Question: Does double die-to-die comparison square the false-alarm probability?

I inspect the periphery of a memory chip at 193 nm. The test die is subtracted from each of two neighbouring dies, and a pixel is flagged if both differences exceed T standard deviations of a difference, with T = 5. For one comparison the noise false-alarm probability falls as exp(−T²/2). Do two comparisons give exp(−T²)? If not, what is the exponent, and what does the second comparison gain me?

Answer:

The exponent is 2T²/3, not T². Both differences contain the noise of the same test die, which gives them a correlation of 1/2. The second comparison therefore adds T²/6 to the exponent, where an independent one would add T²/2.

1. Premises and conventions

Take one defect-free pixel, aligned in all three dies. Let the signals be

Y₀ = S + X₀ (test die), Y₁ = S + X₁, Y₂ = S + X₂ (neighbours).

The pattern signal S is the same in all three. The noises X₀, X₁, X₂ are independent Gaussian variables with mean 0 and equal variance σ². The differences are

D₁ = Y₀ − Y₁ = X₀ − X₁
D₂ = Y₀ − Y₂ = X₀ − X₂.

Independence gives Var D₁ = Var D₂ = 2σ², so the standard deviation of a difference is √2 σ. Define U = D₁/(√2 σ) and V = D₂/(√2 σ). I first treat positive excursions, with T > 0:

P₁ = Prob(U > T) for one comparison
P₂ = Prob(U > T and V > T) for two.

Section 5 adds the negative excursions. Because T is counted in units of √2 σ, neither σ nor the wavelength appears in these probabilities.

2. Joint density of the two differences

X₀, X₁ and X₂ are independent, so the one term that survives in the covariance is the shared one:

Cov(D₁, D₂) = Cov(X₀ − X₁, X₀ − X₂) = Var X₀ = σ².

Dividing by 2σ² gives the correlation ρ = 1/2.

U and V are linear combinations of independent Gaussians, hence jointly Gaussian. Their covariance matrix has 1 on the diagonal and 1/2 off it. Its determinant is 3/4, and its inverse has 4/3 on the diagonal and −2/3 off it. The joint density is therefore

f(u, v) = [1/(π√3)] exp[−(2/3)(u² − uv + v²)].

3. The double-comparison probability

Measure the excursions from the corner of the alarm region: u = T + a, v = T + b, with a, b ≥ 0. Expanding,

u² − uv + v² = T² + T(a + b) + a² − ab + b².

The first term is constant and leaves the integral:

P₂ = [exp(−2T²/3)/(π√3)] ∫∫ exp[−(2T/3)(a + b) − (2/3)(a² − ab + b²)] da db,

with both integrals from 0 to ∞. Now set s = 2Ta/3 and w = 2Tb/3. Then da db = 9/(4T²) ds dw, and

P₂ = A₂ J₂

A₂ = [3√3/(4πT²)] exp(−2T²/3)

J₂ = ∫∫ exp(−s − w) exp[−(3/(2T²))(s² − sw + w²)] ds dw.

It remains to show that J₂ cannot alter the exponent.

Upper bound: s² − sw + w² = (s − w/2)² + 3w²/4 ≥ 0, so the second exponential is at most 1. The first integrates to 1. Hence J₂ ≤ 1.

Lower bound: exp(−s − w) is the joint probability density of two independent exponential variables of mean 1, so J₂ is the mean of the second exponential. The exponential function is convex, and Jensen's inequality says that the mean of exp(−Z) is at least exp(−mean of Z). The mean of s² is 2, that of w² is 2 and that of sw is 1, so s² − sw + w² has mean 2 − 1 + 2 = 3. Hence J₂ ≥ exp[−9/(2T²)].

Together, for every T > 0,

A₂ exp[−9/(2T²)] ≤ P₂ ≤ A₂.

As T → ∞ both bounds have the ratio 1 to A₂, so

P₂ ~ [3√3/(4πT²)] exp(−2T²/3).

The decay exponent is 2T²/3, and the algebraic prefactor falls as 1/T².

4. Comparison with a single difference

The same steps work for U alone, whose density is exp(−u²/2)/√(2π). With u = T + s/T,

P₁ = A₁ J₁

A₁ = exp(−T²/2)/(T√(2π))

J₁ = ∫ exp(−s) exp[−s²/(2T²)] ds, from 0 to ∞.

Since the mean of s² is 2, the two bounds are exp(−1/T²) ≤ J₁ ≤ 1. So P₁ ~ A₁, and dividing the two asymptotic forms gives

P₂/P₁ ~ [3√3/(2√(2π) T)] exp(−T²/6).

This is the gain from the second neighbour. Had U and V been independent, the joint probability would have been P₁², with exponent T².

The number 2/3 can also be read from the die noises themselves. Write xᵢ = Xᵢ/σ. Their joint density is proportional to exp[−(x₀² + x₁² + x₂²)/2]. A double alarm needs

x₀ − x₁ ≥ √2 T and x₀ − x₂ ≥ √2 T.

Adding these gives 2x₀ − x₁ − x₂ ≥ 2√2 T. By the Cauchy–Schwarz inequality,

(2x₀ − x₁ − x₂)² ≤ (4 + 1 + 1)(x₀² + x₁² + x₂²),

so (x₀² + x₁² + x₂²)/2 ≥ 8T²/12 = 2T²/3. Equality holds at

x₀ = 2√2 T/3, x₁ = x₂ = −√2 T/3.

At this point of highest density, the test die is high by twice the amount by which each neighbour is low. One large fluctuation of the test die serves both comparisons, which is why the second alarm costs less than the first.

5. Flagging on the absolute difference

Suppose a pixel is flagged when |U| > T and |V| > T. Reversing the signs of all three noises leaves their distribution unchanged, so

F₁ = Prob(|U| > T) = 2P₁
F₂ = Prob(|U| > T and |V| > T) = 2(P₂ + P₋),

where P₋ = Prob(U > T and V < −T). For P₋ put u = T + a and v = −(T + b). The quadratic form becomes

u² − uv + v² = 3T² + 3T(a + b) + a² + ab + b².

Dropping the non-negative terms a² + ab + b² raises the integrand, so

P₋ ≤ [exp(−2T²)/(π√3)] ∫∫ exp[−2T(a + b)] da db = exp(−2T²)/(4π√3 T²).

Relative to A₂ this bound is exp(−4T²/3)/9, which vanishes as T → ∞. The exponent of F₂ is therefore still 2T²/3, and that of F₁ is still T²/2.

The false-alarm probability per pixel, with flagging on the absolute difference, is plotted against the threshold T for one comparison (F₁), for two comparisons sharing the test die (F₂) and for two hypothetical independent comparisons (F₁²). F₂ lies between the other two curves, and its separation from both widens as T grows. The vertical line marks your threshold, T = 5.

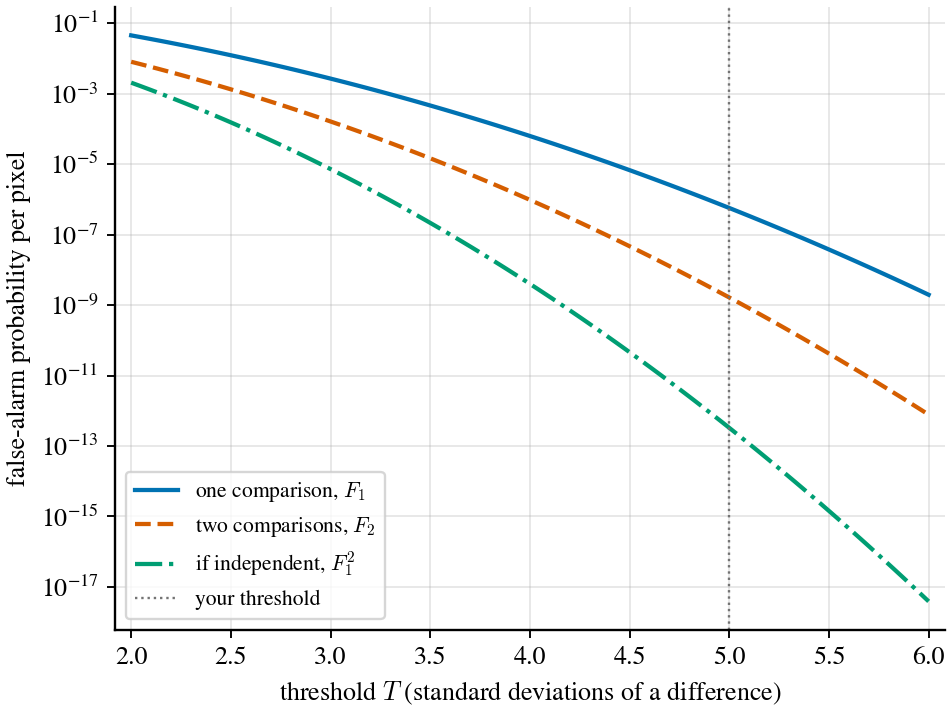

6. Numbers for your inspection

Take T = 5 and flagging on the absolute difference. For a finite T, P₂ follows from a single integral. Given x₀ = x, the two alarm conditions are x₁ ≤ x − √2 T and x₂ ≤ x − √2 T, and these are independent. Thus

P₂ = ∫ φ(x) [Φ(x − √2 T)]² dx, from −∞ to ∞,

where φ is the standard normal density and Φ its cumulative distribution. The results are

P₁ = 2.87 × 10⁻⁷
P₂ = 8.25 × 10⁻¹⁰
bounds on P₂ from section 3: 7.98 × 10⁻¹⁰ and 9.56 × 10⁻¹⁰.

Including both signs, the false-alarm probabilities per pixel are

one comparison: F₁ = 5.73 × 10⁻⁷
two comparisons: F₂ = 1.65 × 10⁻⁹.

The second comparison lowers the false-alarm probability by a factor of 348. Squaring F₁ would have predicted 3.29 × 10⁻¹³, which is too small by a factor of 5000.

To turn this into counts, take a model periphery with an assumed inspected area of 10 mm² and an assumed square pixel of side 50 nm in the wafer plane. That makes 4.00 × 10⁹ pixels. If the premises of section 1 hold at each pixel, the expected number of flagged pixels is the pixel count times the probability per pixel. This follows from the linearity of the mean and does not require independent noise in neighbouring pixels:

one comparison: 2290 false pixels per test die
two comparisons: 6.60 false pixels per test die.

So at T = 5 the second neighbour takes this model periphery from 2290 expected false pixels to 6.60, with the exponent changing from T²/2 to 2T²/3.